# The classical S-matrix, the forced oscillator and a planar rotor

## 1. Premises and conventions

I want the probability that a collision takes one internal degree of freedom from level $n_1$ to level $n_2$, expressed through classical trajectories. The collision partner moves on a prescribed path and so acts as a time-dependent perturbation. I set $\hbar=1$ until the rotor section.

The internal motion has an angle $\theta$ of period $2\pi$ and a conjugate action. I shift the action so that the levels lie at integer values of the variable $n$: the action is $n$ for a planar rotor and $I=n+\tfrac12$ for an oscillator. The Hamiltonian is $H_0(n)+V(n,\theta,t)$, and the free frequency is $\omega(n)=dH_0/dn$. The canonical change of angle $q=\theta-\omega(n)t$ removes the free motion and leaves the Hamiltonian $W(n,q,t)=V(n,q+\omega t,t)$, with

$$
\dot q=\frac{\partial W}{\partial n},\qquad \dot n=-\frac{\partial W}{\partial q}. \tag{1}
$$

My premises, which also set the range of validity, are these.

1. The perturbation vanishes as $t\to\pm\infty$ fast enough for $n$ and $q$ to have limits. A trajectory that starts at $(n_1,q_1)$ ends at $n=N(q_1)$, $q=Q(q_1)$. Primes on $N$ and $Q$ mean derivatives with respect to $q_1$ at fixed $n_1$.
2. Level $n$ has the wave function $e^{inq}/\sqrt{2\pi}$. The action becomes the operator $-i\,\partial/\partial q$, and $W$ is ordered symmetrically (Weyl ordering). For the oscillator this disregards the bound $n\ge0$ and is part of the approximation.
3. The phase of the wave function varies rapidly compared with its amplitude and its local wave number. I keep the two leading orders of this short-wave expansion, and I treat stationary points of the phase as isolated.
4. The angle at each time is an increasing function of $q_1$, so that $Q'>0$. The function $N$ has one maximum and one minimum per period.
5. For a level outside the range of $N$, the functions $N$ and $Q$ continue analytically to complex $q_1$. The integration contour can then be moved through the saddle point at which the integrand is exponentially small, and that saddle dominates the integral.

## 2. The wave function after the collision

I write $\psi=Ae^{i\sigma}$ with real $A$ and $\sigma$, and denote partial derivatives by subscripts. To the two orders kept, a Weyl-ordered operator acts as

$$
\hat W\psi=e^{i\sigma}\left[WA-i\left(W_nA_q+\tfrac12A\,\frac{dW_n}{dq}\right)\right],
$$

where $W$ and $W_n$ are evaluated at $n=\sigma_q$, and $d/dq$ includes the dependence through $\sigma_q$. The left side of the Schrödinger equation $i\psi_t=\hat W\psi$ is $e^{i\sigma}(iA_t-\sigma_tA)$. I equate real parts, then equate imaginary parts and multiply by twice the amplitude:

$$
\sigma_t+W(\sigma_q,q,t)=0,\qquad (A^2)_t+\frac{d}{dq}\left(A^2W_n\right)=0. \tag{2}
$$

The first equation is the Hamilton–Jacobi equation. Differentiating it with respect to $q$ shows that $n=\sigma_q$ obeys $n_t+W_nn_q=-W_q$. A point that moves with $\dot q=W_n$ therefore has $\dot n=-W_q$, so the characteristics are the trajectories (1). Along each of them

$$
\frac{d\sigma}{dt}=\sigma_t+\sigma_q\dot q=n\dot q-W.
$$

The initial state has $\sigma=n_1q_1$, and so the final phase is

$$
\sigma=n_1q_1+\int_{-\infty}^{\infty}(n\dot q-W)\,dt. \tag{3}
$$

The second equation in (2) says that the probability $A^2dq$ between two neighbouring trajectories is conserved. Initially it is $dq_1/2\pi$, and finally the two trajectories are separated by $Q'dq_1$. By premise 4 one trajectory arrives at each final angle, and

$$
\psi(Q)=\frac{e^{i\sigma}}{\sqrt{2\pi Q'}}. \tag{4}
$$

## 3. Projection and stationary phase

The S-matrix element is the projection of (4) on $e^{in_2Q}/\sqrt{2\pi}$. I change the integration variable from $Q$ to $q_1$, with $dQ=Q'dq_1$:

$$
S_{n_2n_1}=\frac1{2\pi}\int_0^{2\pi}\sqrt{Q'}\;e^{iF}\,dq_1,\qquad F(q_1)=\sigma-n_2Q. \tag{5}
$$

When $q_1$ advances by $2\pi$, so does $Q$, while the time integral in (3) is unchanged. Thus $F$ changes by $2\pi(n_1-n_2)$. The integrand is periodic, and I may integrate over any full period.

The final phase satisfies $\partial\sigma/\partial Q=N$, which gives $d\sigma/dq_1=NQ'$ and

$$
F'=(N-n_2)\,Q'. \tag{6}
$$

Since $Q'>0$, the phase is stationary at the roots of

$$
N(q_1)=n_2.
$$

These are the trajectories that begin and end at integer values of $n$. At such a root $F''=N'Q'$. The value of $F$ there follows from (3) by an integration by parts, in which the boundary terms cancel $n_1q_1-n_2Q$:

$$
\Phi=-\int_{-\infty}^{\infty}(q\dot n+W)\,dt.
$$

Around each root I expand $F$ to second order and use the Fresnel integral

$$
\int_{-\infty}^{\infty}e^{iF''x^2/2}\,dx=\sqrt{\frac{2\pi}{|F''|}}\;e^{i(\pi/4)\operatorname{sgn}F''}.
$$

The factor $\sqrt{Q'}$ in (5) cancels the one that comes from $F''$, and $F''$ has the sign of $N'$. The result is the classical S-matrix of Miller and Marcus,

$$
S_{n_2n_1}\simeq\sum_{\text{roots}}\sqrt p\;\exp\!\left(i\Phi+\frac{i\pi}4\operatorname{sgn}N'\right),\qquad p=\frac1{2\pi|N'|}. \tag{7}
$$

The weight $p$ is a classical probability density. If $q_1$ is distributed uniformly, the fraction $dq_1/2\pi$ of the trajectories ends in an interval $|N'|dq_1$ of final action, and the ratio of these two quantities is $p$.

### Two real roots

Let $n_2$ lie strictly between the minimum and the maximum of $N$. By premise 4 there are two roots per period. I choose the period so that they enclose the maximum, and I label them by the sign of the slope: $q_+<q_-$, with $N'(q_+)>0$ and $N'(q_-)<0$. By (6) their phase difference is

$$
D=\Phi_--\Phi_+=\int_{q_+}^{q_-}(N-n_2)\,Q'\,dq_1>0. \tag{8}
$$

This is the phase-space area enclosed between the final curve $(Q,N)$ and the line $n=n_2$. Equation (7) becomes

$$
S_{n_2n_1}\simeq e^{i\Phi_++i\pi/4}\left[\sqrt{p_+}+\sqrt{p_-}\;e^{i(D-\pi/2)}\right].
$$

I take the squared modulus and use $\cos(D-\pi/2)=\sin D$:

$$
\boxed{P(n_2,n_1)\simeq p_++p_-+2\sqrt{p_+p_-}\,\sin D.} \tag{9}
$$

The first two terms are the classical result. The third is the interference of the two trajectories, and it is a sine because their Fresnel phases differ by $\pi/2$. Its sign is tied to the convention $D>0$ of (8).

As $n_2$ approaches the maximum of $N$, the roots merge, $D$ tends to zero and $p_\pm$ diverge. The isolation required by premise 3 means that the phase difference between neighbouring roots is large compared with one.

### Complex roots

Above the maximum of $N$ there is no real root, and the pair continues as two complex-conjugate roots. Because $F$ is real on the real axis, its values at these roots are complex conjugates as well. By premise 5 I keep the root $q_c$ at which $G=\operatorname{Im}F$ is positive. The Gaussian integral along the path of steepest descent has modulus $\sqrt{2\pi/|N'Q'|}$, so $Q'$ cancels again:

$$
P(n_2,n_1)\simeq\frac{e^{-2G}}{2\pi|N'(q_c)|}. \tag{10}
$$

With a single contributing root there is no interference term.

## 4. The linearly forced oscillator

### The classical map

In scaled coordinate $x$ and momentum $p_x$, I take

$$
H=\tfrac12\omega\,(x^2+p_x^2)-f(t)\,x,
$$

with a real force pulse $f$. I define the amplitude $b=\sqrt I\,e^{-iq}$ through $(x+ip_x)/\sqrt2=b\,e^{-i\omega t}$. Then

$$
W=-\frac{f(t)}{\sqrt2}\left(b\,e^{-i\omega t}+b^*e^{i\omega t}\right),
$$

and the two equations (1) combine into $i\dot b=\partial W/\partial b^*$. The right side does not contain $b$, so the pulse displaces every initial amplitude by the same amount:

$$
b\to b+\alpha,\qquad \alpha=\frac i{\sqrt2}\int_{-\infty}^{\infty}f(t)\,e^{i\omega t}\,dt.
$$

I put $\epsilon=|\alpha|^2$, which is the energy, in quanta, that the pulse gives to a classical oscillator at rest. I choose the origin of the angle so that $\alpha=\sqrt\epsilon$. With $I_1=n_1+\tfrac12$, and writing $q$ for $q_1$, the map is

$$
\sqrt{N+\tfrac12}\;e^{-iQ}=\sqrt{I_1}\,e^{-iq}+\sqrt\epsilon. \tag{11}
$$

Its squared modulus gives

$$
\boxed{N(q)=n_1+\epsilon+2\sqrt{\epsilon\left(n_1+\tfrac12\right)}\,\cos q,} \tag{12}
$$

and the imaginary part of its logarithmic derivative gives

$$
Q'=\frac{I_1+\sqrt{\epsilon I_1}\cos q}{N+\tfrac12}. \tag{13}
$$

This is positive for all $q$ when $\epsilon<I_1$. The same formula holds at intermediate times with the displacement accumulated so far. Premise 4 is therefore met when the squared displacement stays below $I_1$ throughout the pulse.

With $I_2=n_2+\tfrac12$, I write (6) as $F'=(N+\tfrac12)Q'-I_2Q'$. Inserting (13) and integrating from $q=0$, where $Q=0$, I find

$$
F(q)-F(0)=I_1q+\sqrt{\epsilon I_1}\,\sin q-I_2\,Q(q). \tag{14}
$$

### Allowed transitions

The real roots of $N=n_2$ are $q_\pm=\mp q_0$, with final angles $\mp Q_0$. Equation (12) and the real part of (11) fix these angles in the interval $(0,\pi)$:

$$
\cos q_0=\frac{I_2-I_1-\epsilon}{2\sqrt{\epsilon I_1}},\qquad \cos Q_0=\frac{I_2-I_1+\epsilon}{2\sqrt{\epsilon I_2}}.
$$

Both roots have $|N'|=2\sqrt{\epsilon I_1}\sin q_0$, so their weights are equal. The right side of (14) is odd in $q$, and (8) and (9) give

$$
P\simeq\frac{1+\sin D}{\pi\sqrt{4\epsilon I_1-(I_2-I_1-\epsilon)^2}},\qquad D=2\left[I_1q_0+\sqrt{\epsilon I_1}\sin q_0-I_2Q_0\right]. \tag{15}
$$

### Forbidden transitions

For $\sqrt{I_2}>\sqrt{I_1}+\sqrt\epsilon$ the expression for $\cos q_0$ exceeds one. The roots are then $q=\pm is$, with $Q=\pm iu$ and $s,u>0$. Equations (12) and (11) give

$$
\cosh s=\frac{I_2-I_1-\epsilon}{2\sqrt{\epsilon I_1}},\qquad e^u=\frac{\sqrt{I_1}\,e^s+\sqrt\epsilon}{\sqrt{I_2}}. \tag{16}
$$

To select the root, I integrate (6) down the imaginary axis to $q=-is$. Since $N$ and $Q'$ are even,

$$
\operatorname{Im}F(-is)=\int_0^s\left[n_2-N(iy)\right]Q'(iy)\,dy.
$$

Both factors are positive for $0<y<s$, so $q_c=-is$ is the root to keep. There $|N'|=2\sqrt{\epsilon I_1}\sinh s$, and (14) and (10) give

$$
G=I_2u-I_1s-\sqrt{\epsilon I_1}\,\sinh s,\qquad P\simeq\frac{e^{-2G}}{4\pi\sqrt{\epsilon I_1}\,\sinh s}. \tag{17}
$$

### The tail at large final quantum number

I now let $n_2\to\infty$ at fixed $n_1$ and $\epsilon$. By (16), $e^{-s}$ is of order $1/I_2$. Hence $\sqrt{\epsilon I_1}\,e^s$ and $2\sqrt{\epsilon I_1}\sinh s$ both equal $I_2-I_1-\epsilon+O(1/I_2)$, and

$$
s=\ln\frac{I_2}{\sqrt{\epsilon I_1}}+O(I_2^{-1}),\qquad u=\frac12\ln\frac{I_2}\epsilon-\frac{I_1}{I_2}+O(I_2^{-2}).
$$

I need the term $-I_1/I_2$ because $u$ is multiplied by $I_2$ in $G$. Collecting terms,

$$
2G=(I_2\ln I_2-I_2)+(I_1\ln I_1-I_1)-(n_2-n_1)\ln\epsilon-2I_1\ln I_2+\epsilon+O(I_2^{-1}).
$$

The denominator of $P$ in (17) is asymptotic to $2\pi I_2$. I share the factor $2\pi$ between the first two brackets by defining

$$
g(n)=\sqrt{2\pi}\,\left(n+\tfrac12\right)^{n+1/2}e^{-(n+1/2)}.
$$

With $2I_1-1=2n_1$, the semiclassical tail is

$$
P\sim\frac{e^{-\epsilon}\,\epsilon^{\,n_2-n_1}\,I_2^{\,2n_1}}{g(n_1)\,g(n_2)}. \tag{18}
$$

### Comparison with the quantum oscillator

The Heisenberg equation for the annihilation operator $\hat b$ is the same linear equation as the classical one, so $\hat S^\dagger\hat b\hat S=\hat b+\alpha$. This fixes $\hat S$, up to a phase, as the displacement operator. Since $[\hat b,\hat b^\dagger]=1$, the Baker–Campbell–Hausdorff formula gives

$$
\hat S=e^{\alpha(\hat b^\dagger-\hat b)}=e^{-\epsilon/2}\,e^{\alpha\hat b^\dagger}e^{-\alpha\hat b}.
$$

I expand both exponentials and sum over the intermediate level $l$:

$$
S^{\rm qm}_{n_2n_1}=e^{-\epsilon/2}\sqrt{n_1!\,n_2!}\sum_{l=0}^{\min(n_1,n_2)}\frac{(-1)^{n_1-l}\,\alpha^{\,n_1+n_2-2l}}{l!\,(n_1-l)!\,(n_2-l)!}. \tag{19}
$$

For $n_1=0$ there is one term, and its square is the Poisson distribution $e^{-\epsilon}\epsilon^{n_2}/n_2!$. For any fixed $n_1$, lowering $l$ by one costs a factor of order $1/n_2$, so the term $l=n_1$ dominates at large $n_2$. Using $n_2!/(n_2-n_1)!\sim n_2^{n_1}$, I obtain

$$
P^{\rm qm}\sim\frac{e^{-\epsilon}\,\epsilon^{\,n_2-n_1}\,n_2^{\,2n_1}}{n_1!\,n_2!}.
$$

This has the form of (18), with factorials in place of $g$. Stirling's formula gives $g(n_2)/n_2!\to1$, and therefore

$$
\lim_{n_2\to\infty}\frac{P}{P^{\rm qm}}=\frac{n_1!}{g(n_1)}. \tag{20}
$$

The expansion did not use $\epsilon<I_1$, so (20) is a property of formula (17) for every $\epsilon>0$. For the ground state $g(0)=\sqrt{\pi/e}$, and

$$
\boxed{P(n,0)\sim\sqrt{\frac e\pi}\;\frac{e^{-\epsilon}\epsilon^{\,n}}{n!}\qquad(n\to\infty).} \tag{21}
$$

The complex root thus reproduces the dependence of the Poisson tail on both $n$ and $\epsilon$, with a constant factor $\sqrt{e/\pi}$ = 0.930. By (20) this factor belongs to the initial level. It persists however large $n_2$ becomes, and it tends to one as $n_1$ grows.

## 5. Planar rotor excitation of O₂ by H

### The model

I restore $\hbar$ and represent O₂ by a structureless planar rigid rotor. It has bond length $r$, moment of inertia $M=m_{\rm O}r^2/2$ and angular momentum $\hbar j$, with $j$ an integer of either sign. The H atom approaches the centre of the rotor along a fixed line, at distance $R$, and the rotor axis makes an angle $\gamma$ with that line. I assume the potential

$$
V=Ce^{-R/L}\,(1+\beta\cos2\gamma),\qquad C>0.
$$

Two further premises define the model. The path $R(t)$ is that of the isotropic term alone, at collision energy $E=\mu v^2/2$ and reduced mass $\mu=2m_{\rm O}m_{\rm H}/(2m_{\rm O}+m_{\rm H})$. The collision is also impulsive: I drop the free rotation $\omega t$ in $W$, so that $W=V/\hbar$ with $q=\gamma$.

Energy conservation on the path, $\tfrac12\mu\dot R^2+Ce^{-R/L}=E$, is solved by $R=R_0+2L\ln\cosh(t/\tau)$, where $\tau=2L/v$ and $Ce^{-R_0/L}=E$. Along it $Ce^{-R/L}=E\operatorname{sech}^2(t/\tau)$, whose time integral is $2E\tau$. The isotropic term contributes a constant phase, which I omit. The anisotropic term has the integrated strength

$$
z=\frac{2\beta E\tau}{\hbar}=2\beta kL,\qquad k=\frac{\mu v}\hbar.
$$

Because $W$ does not depend on $j$, equations (1) and (3) give

$$
Q=\gamma,\qquad N=j_1+2z\sin2\gamma,\qquad \sigma=j_1\gamma-z\cos2\gamma,
$$

and (5) becomes

$$
S_{j_2j_1}=\frac1{2\pi}\int_0^{2\pi}e^{-iz\cos2\gamma-i(j_2-j_1)\gamma}\,d\gamma. \tag{22}
$$

The operators $W(t)$ at different times commute, so the quantum evolution operator of this model is $e^{-iz\cos2\gamma}$. Its matrix element is (22) itself. Comparing (9) and (10) with (22) therefore isolates the error of the stationary-phase step.

### Reduction to two roots

Here $N$ has two maxima per turn, and an allowed level has four roots. Under $\gamma\to\gamma+\pi$ the integrand of (22) is multiplied by $(-1)^{j_2-j_1}$. The two half-turns cancel for odd $j_2-j_1$ and add for even $j_2-j_1$, which is the selection rule of the homonuclear rotor.

For even $j_2-j_1$ I put $m=(j_2-j_1)/2$ and substitute $q=2\gamma-\pi/2$. Up to a constant phase, (22) is then Bessel's integral:

$$
S=\frac1{2\pi}\int_{-\pi}^{\pi}e^{i(z\sin q-mq)}\,dq=J_m(z),\qquad P^{\rm qm}=J_m(z)^2.
$$

This is (5) with $Q'=1$, the map $N=z\cos q$ and the final level $m$, and premise 4 now holds. The probability is independent of $j_1$ and even in $m$, so I take $m\ge0$.

For $m<z$ the roots are $q=\pm\arccos(m/z)$, both with $|N'|=\sqrt{z^2-m^2}$. Equations (8) and (9) give

$$
P\simeq\frac{1+\sin D}{\pi\sqrt{z^2-m^2}},\qquad D=2\left[\sqrt{z^2-m^2}-m\arccos\frac mz\right]. \tag{23}
$$

For $m>z$ the root to keep is $q_c=-i\operatorname{arccosh}(m/z)$, and (10) gives

$$
P\simeq\frac{e^{-2G}}{2\pi\sqrt{m^2-z^2}},\qquad G=m\operatorname{arccosh}\frac mz-\sqrt{m^2-z^2}. \tag{24}
$$

### Numbers

I take the masses $m_{\rm H}$ = 1.008 amu and $m_{\rm O}$ = 15.999 amu, the collision energy $E$ = 1 eV and the initial level $j_1$ = 1. The assumed model parameters are $r$ = 1.2 Å, $L$ = 0.3 Å and $\beta$ = 0.5, so the results below are those of the model.

These inputs give $\mu$ = 0.977 amu, $k$ = 21.6 Å⁻¹, $\tau$ = 4.27 fs and $z$ = 6.487. Real trajectories reach changes of $j$ up to $2z$ = 12.97. At the largest final value, $j_{\max}=j_1+2z$, the rotor turns through $\hbar j_{\max}\tau/M$ = 0.033 rad in the time $\tau$. Its energy gain $\hbar^2(j_{\max}^2-j_1^2)/2M$ is then 3.5 percent of $E$.

For the allowed transitions, (23) gives:

| $j_2-j_1$ | Classical $p_++p_-$ | $D$ | Semiclassical $P$ | Quantum $J_m(z)^2$ |
|---|---|---|---|---|
| 0 | 0.0491 | 12.97 | 0.0685 | 0.0666 |
| 2 | 0.0497 | 9.99 | 0.0232 | 0.0248 |
| 4 | 0.0516 | 7.31 | 0.0958 | 0.0940 |
| 6 | 0.0553 | 4.96 | 0.0017 | 0.0010 |
| 8 | 0.0623 | 2.96 | 0.0734 | 0.0770 |
| 10 | 0.0770 | 1.36 | 0.1523 | 0.1397 |
| 12 | 0.1291 | 0.25 | 0.1613 | 0.0892 |

For the forbidden transitions, whose classical probability is zero, (24) gives:

| $j_2-j_1$ | $G$ | Semiclassical $P$ | Quantum $J_m(z)^2$ | Ratio |
|---|---|---|---|---|
| 14 | 0.136 | 0.0461 | 0.0319 | 1.44 |
| 16 | 0.681 | 0.00870 | 0.00759 | 1.15 |
| 18 | 1.45 | 0.00141 | 0.00130 | 1.08 |
| 20 | 2.38 | 1.80 × 10⁻⁴ | 1.71 × 10⁻⁴ | 1.05 |

The classical weight rises monotonically with $j_2-j_1$, and the interference term supplies the oscillation of the quantum column. For changes of $j$ from 0 to 8, the largest absolute difference between the semiclassical and quantum probabilities is 0.0036. At $j_2-j_1=6$ the two trajectories interfere destructively, with $\sin D$ = −0.969, and both probabilities fall below a tenth of the classical weight.

The change $j_2-j_1=2m$ runs in the plot from the allowed into the forbidden region at fixed $z$ = 6.487; only its even values are transitions, and I draw $J_m(z)^2$ for continuous $m$ to guide the eye. The two real roots follow the quantum oscillation about the classical weight, and the complex root follows the decay beyond the classical limit $2z$ = 12.97. The semiclassical points lie farthest from the curve on either side of that limit.

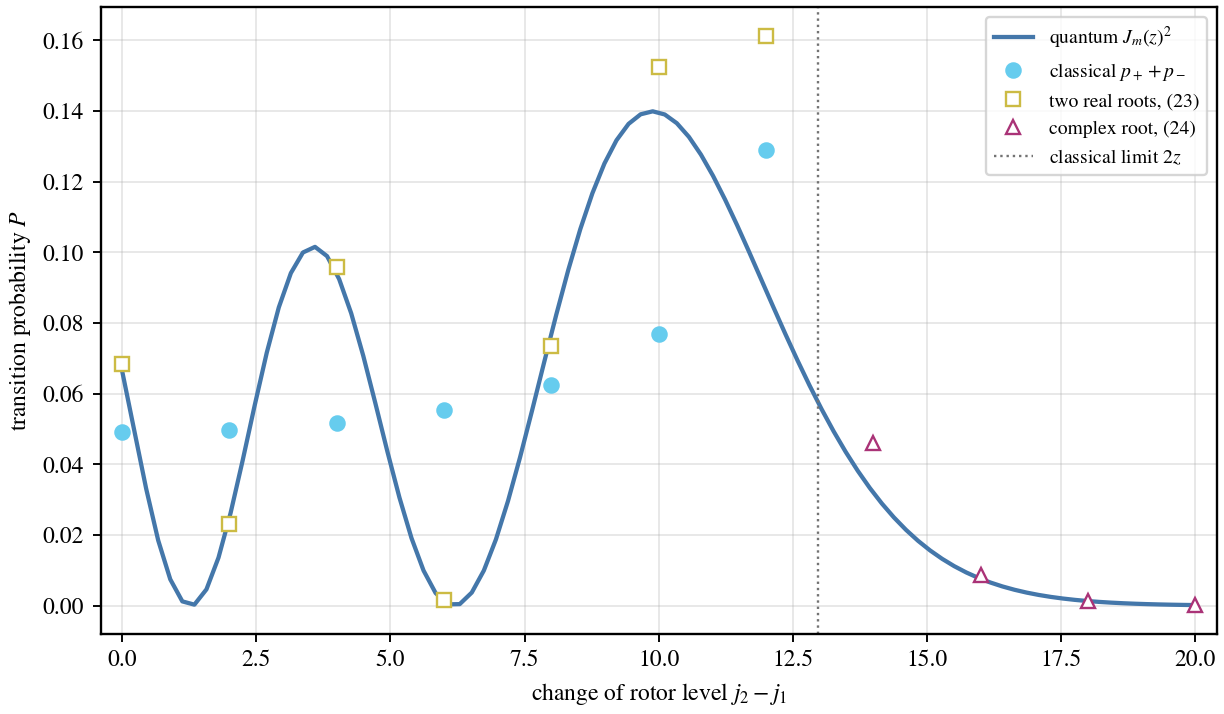

The transitions with $j_2-j_1=12$ and 14 lie on either side of the classical limit. There $D$ and $G$ are below one, so the roots are not isolated in the sense of premise 3, and the semiclassical values are too large by factors of 1.81 and 1.44. Over the remaining rows $G$ grows and the ratio falls towards one. At $j_2-j_1=20$ the complex root gives the quantum probability of 1.71 × 10⁻⁴ with an excess of 5.4 percent.